## Order of H₂ desorption from Si(100): what the assumption θ ≪ 1 does

**What is counted.** Model the surface as identical, independent dimers with two sites each. The coverage $\theta$ is the number of H atoms per site, and $p_0,p_1,p_2$ are the fractions of empty, half-filled and full dimers. Turning a full and an empty dimer into two half-filled ones costs the pairing energy $\varepsilon>0$, with no entropy change beyond that of site counting. Define $x=e^{-\varepsilon/k_BT}<1$. Hopping is taken to maintain equilibrium, and the desorption rate is $r=k_dp_2$, with $k_d$ and $\varepsilon$ independent of coverage. The local order is $n=(\partial\ln r/\partial\ln\theta)_T$.

**The relation before any approximation.** With $z$ the activity of an unpaired atom, the three occupancies have weights $1$, $2z$ and $z^2/x$, whose sum is $Z$. Writing $s=p_1/2=z/Z$,

$$s^2=x\,p_0\,p_2,\qquad \theta=s+p_2,\qquad p_0=1-\theta-s.$$

**Where the assumption enters.** Since $1-p_0\le2\theta$, the condition $\theta\ll1$ allows $p_0\to1$ in the first relation, whatever the ratio $\theta/x$. Then $p_2=s^2/x$ and $\theta=s+s^2/x$, so that

$$s=\frac{2\theta}{1+Q_0},\qquad Q_0=1+\frac{2s}{x}=\sqrt{1+\frac{4\theta}{x}}.$$

The dilute order is

$$n_0=2\,\frac{d\ln s}{d\ln\theta}=\frac{2(1+s/x)}{1+2s/x}=1+\frac{1}{Q_0}.$$

It falls from 2 for $\theta\ll x$ to 1 for $\theta\gg x$. The assumption thus ignores the depletion of the empty dimers that a pair needs in order to split.

**Dropping it.** Keeping $p_0$ gives $(1-x)s^2+xs=x\theta(1-\theta)$, with the positive root

$$s=\frac{2\theta(1-\theta)}{1+Q},\qquad Q=\sqrt{1+\frac{4(1-x)\,\theta(1-\theta)}{x}}.$$

Differentiating $p_2=z^2/(xZ)$ and $\theta=(z+z^2/x)/Z$ gives

$$\frac{d\ln p_2}{d\ln z}=2(1-\theta),\qquad \frac{d\theta}{d\ln z}=2\theta(1-\theta)-s.$$

Hence, for $0<\theta<1$ under the remaining premises,

$$n=\frac{2\theta(1-\theta)}{2\theta(1-\theta)-s}=1+\frac1Q.$$

Because $Q<Q_0$, the dilute formula underestimates the order.

**The first correction.** Expand in $\theta$ at fixed $u=4\theta/x$, which preserves the crossover between the two orders. The factor $1-x=1-4\theta/u$ then contributes at the same order as $1-\theta$:

$$Q^2=Q_0^2-(u+4)\theta+4\theta^2.$$

Expanding $1/Q$ gives $n=n_0+\delta n+O(\theta^2)$, with

$$\delta n=\frac{(u+4)\,\theta}{2Q_0^3}=\frac{2\theta\,(1+\theta/x)}{(1+4\theta/x)^{3/2}}.$$

Relative to the excess over first order, this is $\delta n/(n_0-1)=\tfrac12\theta\,(1+3/Q_0^2)$, which lies between $\theta/2$ and $2\theta$.

**How large it is.** Take $T=$ 750 K, $\theta=$ 0.1 and an assumed pairing energy of 0.25 eV; the following values belong to this model. Then $x=$ 0.0209, and the empty fraction that was replaced by 1 is $p_0=$ 0.866.

| Treatment | Order |
|---|---|
| Dilute, $n_0$ | 1.2228 |
| First correction, $n_0+\delta n$ | 1.2356 |
| Depletion kept in full, $n$ | 1.2366 |

The correction $\delta n=$ 0.0128 supplies 93 % of the full shift of 0.0138. That shift is 1.1 % of $n_0$, but 6.2 % of the excess $n_0-1$.

**What becomes of the limit 1.** The product $\theta(1-\theta)$ peaks at $\theta=1/2$, where $Q=x^{-1/2}$. At fixed temperature the order therefore has a minimum $1+\sqrt{x}$, here 1.145, and returns to 2 as $\theta\to1$. Approaching first order requires $\theta(1-\theta)\gg x$.

The coverage $\theta$ runs from the empty to the saturated surface in the plot of the three treatments, with $T=$ 750 K and the assumed $\varepsilon=$ 0.25 eV held fixed. All three fall together from 2 and are still close at $\theta=$ 0.1. Beyond that the dilute order $n_0$ keeps falling toward 1, whereas the full order $n$, symmetric about $\theta=1/2$, passes through its minimum of 1.145 and climbs back to 2, a return that the first correction does not reproduce.

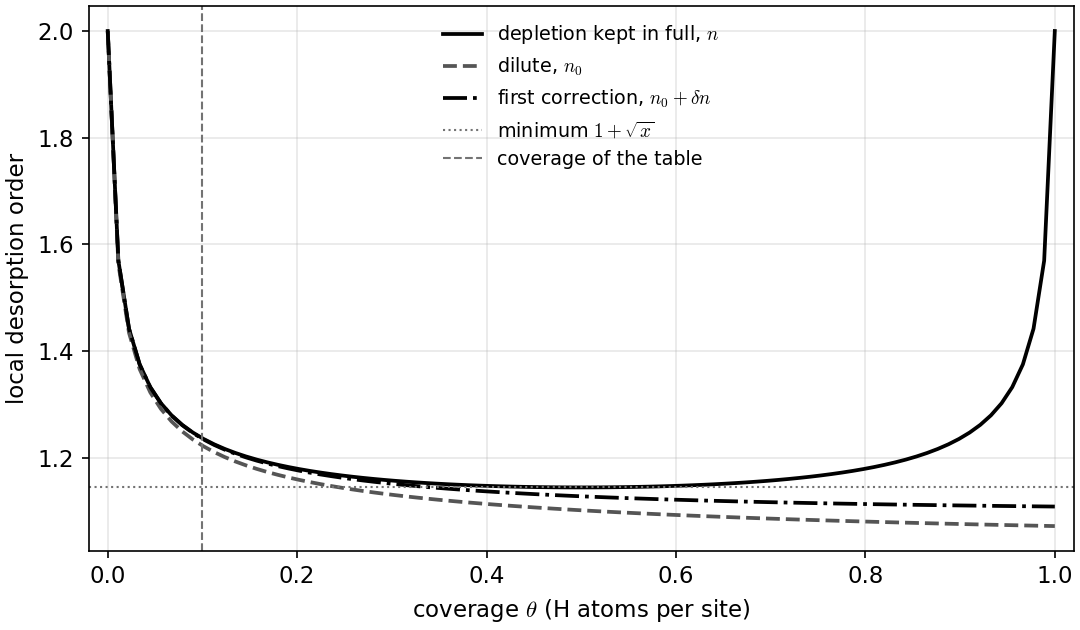

